# Rectangular wire with diffuse walls: limits and scaling

## Statement

Take an infinitely long wire of width $w$, height $h\ge w$ and area $A=wh$. Assume linear response, degenerate semiclassical electrons, a spherical Fermi surface, one relaxation time with mean free path $\lambda$, and fully diffuse walls. The conductivity relative to the bulk is the Chambers integral

$$s=\frac{\sigma}{\sigma_0}=\frac{3}{4\pi A}\int dA\int d\Omega\,\cos^2\theta\,\bigl(1-e^{-L/\lambda}\bigr),\tag{1}$$

with $\theta$ measured from the axis and $L$ the backward distance to the wall. Three lengths enter, so $s$ depends on two ratios, $k=w/\lambda$ and $a=h/w$. Below, $\gamma$ is Euler's constant.

**Large section** ($k\to\infty$):

$$s=1-\frac{3}{8k}\Bigl(1+\frac1a\Bigr)+\frac{4}{5\pi ak^2}+O(e^{-k}).\tag{2}$$

**Small section** ($k\to0$, fixed $a$):

$$s=Ck-\frac{3ak^2}{2\pi}\Bigl(\ln\frac{2}{gk}-\gamma\Bigr)+o(k^2),\tag{3}$$

$$C=\frac34\Bigl(\operatorname{arsinh}a+a\operatorname{arsinh}\frac1a\Bigr)+\frac{1+a^3-(1+a^2)^{3/2}}{4a},$$

$$\ln g=4\int_0^1\!\!\int_0^1(1-X)(1-Y)\ln r\,dX\,dY,\qquad r=\sqrt{X^2+a^2Y^2}.$$

**Tall line** ($a\to\infty$, fixed $k$):

$$s=s_f-\frac{B}{ak}+O(e^{-ak}),\tag{4}$$

$$s_f=\int_0^k e^{-t}\Bigl(1-\frac{3t}{8k}\Bigr)dt+\int_k^\infty e^{-t}\Bigl(\frac{3k}{4t}-\frac{k^3}{8t^3}\Bigr)dt,$$

$$B=\frac2\pi\int_0^1(1-\mu^2)^{3/2}\Bigl[1-\frac{2\mu}{k}+\Bigl(1+\frac{2\mu}{k}\Bigr)e^{-k/\mu}\Bigr]d\mu.$$

**Crossovers.** The asymptotes $s=1$ and $s=Ck$ meet at $k_\times=1/C$. For large $a$ and small $k$ respectively,

$$C=\tfrac34\bigl(\ln2a+\tfrac12\bigr)+\frac1{4a}+O(a^{-2}),\qquad s_f=\tfrac34k\Bigl(\ln\frac1k+1-\gamma\Bigr)+O(k^2).\tag{5}$$

Equating the logarithmic forms of $Ck$ and $s_f$ puts the wire-to-film crossover of a narrow line at $h/\lambda=\tfrac12e^{1/2-\gamma}$ = 0.463, independent of width.

## Numbers

Model a Ru line of 10 nm by 20 nm at 300 K with assumed values $\lambda$ = 7 nm and $1/\sigma_0$ = 8 × 10⁻⁸ Ω m. The results are the model's.

| Quantity | Value |
|---|---|
| $k$ | 1.43 |
| $C$ | 1.53 |
| $g$ | 0.671 |
| $s$ from (2), through $1/k$ | 0.606 |
| $s$ from (2), through $1/k^2$ | 0.669 |
| $s$ from (1) | 0.681 |
| Resistivity | 1.17 × 10⁻⁷ Ω m |
| Resistance per length | 587 Ω/µm |

The line lies on the large-section side of $k_\times$ = 0.653. Shrunk at fixed $a$, it reaches the crossover at $w$ = 4.57 nm, where $s$ = 0.482.

Compared with the full integral (1) at fixed $a$ = 2.0, the expansion (3) follows $s$ at small $k$ and (2) at large $k$, and each fails on the far side of the crossover. At $k_\times$, where the asymptotes $s=Ck$ and $s=1$ meet, the full result is only about half their value. The Ru line, at $k$ = 1.43, lies where (2) is already close to it.

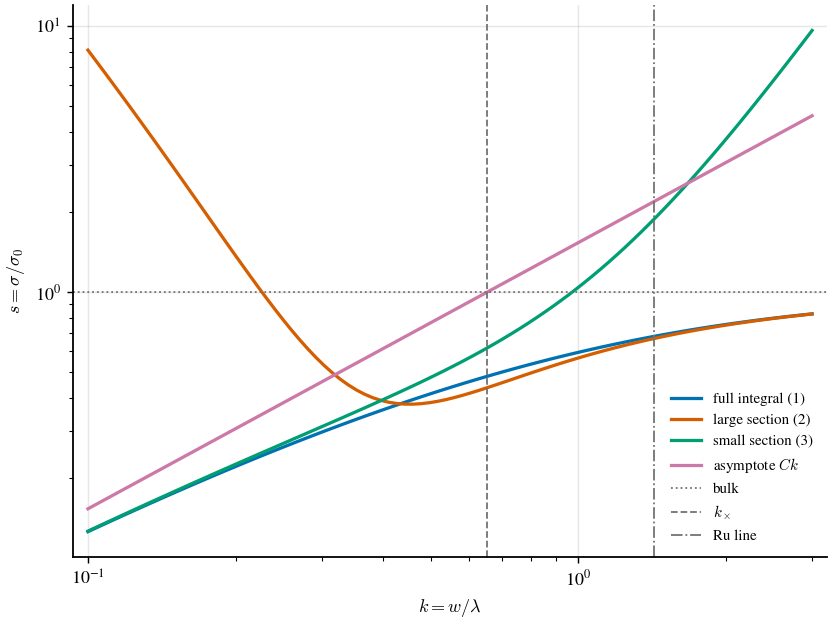

## Proof

**Path integral.** For flight direction $\mathbf n$, the deviation from equilibrium obeys the Boltzmann equation $\lambda\,\mathbf n\cdot\nabla\delta f+\delta f=\delta f_0$, with bulk solution $\delta f_0\propto\cos\theta$. Since $\delta f$ is odd in $\cos\theta$, isotropic re-emission makes it vanish on leaving a wall. Hence $\delta f=\delta f_0(1-e^{-L/\lambda})$; weighting with the axial velocity and normalising gives (1).

**Large section.** With $x$ along the width and $y$ along the height, put $p=|n_x|/k$, $q=|n_y|/(ak)$ and $z_+=\max(z,0)$. The area fraction with $L>t\lambda$ is $(1-pt)_+(1-qt)_+$. Writing $1-e^{-L/\lambda}=\int_0^{L/\lambda}e^{-t}dt$ and bracketing directional averages,

$$\begin{aligned}s&=\Bigl\langle3\cos^2\theta\int_0^\infty e^{-t}(1-pt)_+(1-qt)_+\,dt\Bigr\rangle\\&=\Bigl\langle3\cos^2\theta\,\bigl[1-p-q+2pq+(|p-q|-2pq)\,e^{-1/\max(p,q)}\bigr]\Bigr\rangle.\end{aligned}\tag{6}$$

Now $\langle3\cos^2\theta\,|n_x|\rangle=3/8$, likewise for $n_y$, and $\langle3\cos^2\theta\,|n_xn_y|\rangle=2/(5\pi)$. Since $\max(p,q)\le1/k$, (2) follows.

**Small section.** With $u=1/\sin\theta$ and the in-plane distance $\ell=L\sin\theta$, (1) is the average over area and azimuth of $G(\ell/\lambda)$, where

$$G(\xi)=3\int_1^\infty\frac{\sqrt{u^2-1}}{u^4}\bigl(1-e^{-\xi u}\bigr)du,\qquad G'(0)=\frac{3\pi}{4}.$$

In $-G''/3$, split $\sqrt{u^2-1}/u^2$ into $1/u$ and a remainder. The first gives the exponential integral $E_1(\xi)=-\ln\xi-\gamma+O(\xi)$; the remainder contributes $\ln2-1$ as $\xi\to0$. Integrating once,

$$G'(\xi)=\frac{3\pi}{4}-3\xi\Bigl(\ln\frac2\xi-\gamma\Bigr)+o(\xi).$$

The same area fraction, for in-plane displacements $(wX,hY)$, gives

$$s=\frac{2ak}{\pi}\int_0^1\!\!\int_0^1(1-X)(1-Y)\frac{G'(kr)}{r}\,dX\,dY.$$

The constant term of $G'$ integrates to $Ck$, and the next to the correction in (3).

**Tall line.** Replacing $(1-qt)_+$ by $1-qt$ in (6) affects times $t>ak$ and changes $s$ by $O(e^{-ak})$. At fixed $\mu=|n_x|$, the weights $3\cos^2\theta$ and $3\cos^2\theta\,|n_y|$ average to $\tfrac32(1-\mu^2)$ and $\tfrac2\pi(1-\mu^2)^{3/2}$. Integrating the $q$-free term over $\mu$, and the term linear in $q$ over $t$, gives (4).

For small $k$, the two integrals in $s_f$ equal $13k/16$ and $\tfrac34kE_1(k)-k/16$, up to $O(k^2)$. Their sum and the expansion of $C$ in $1/a$ give (5).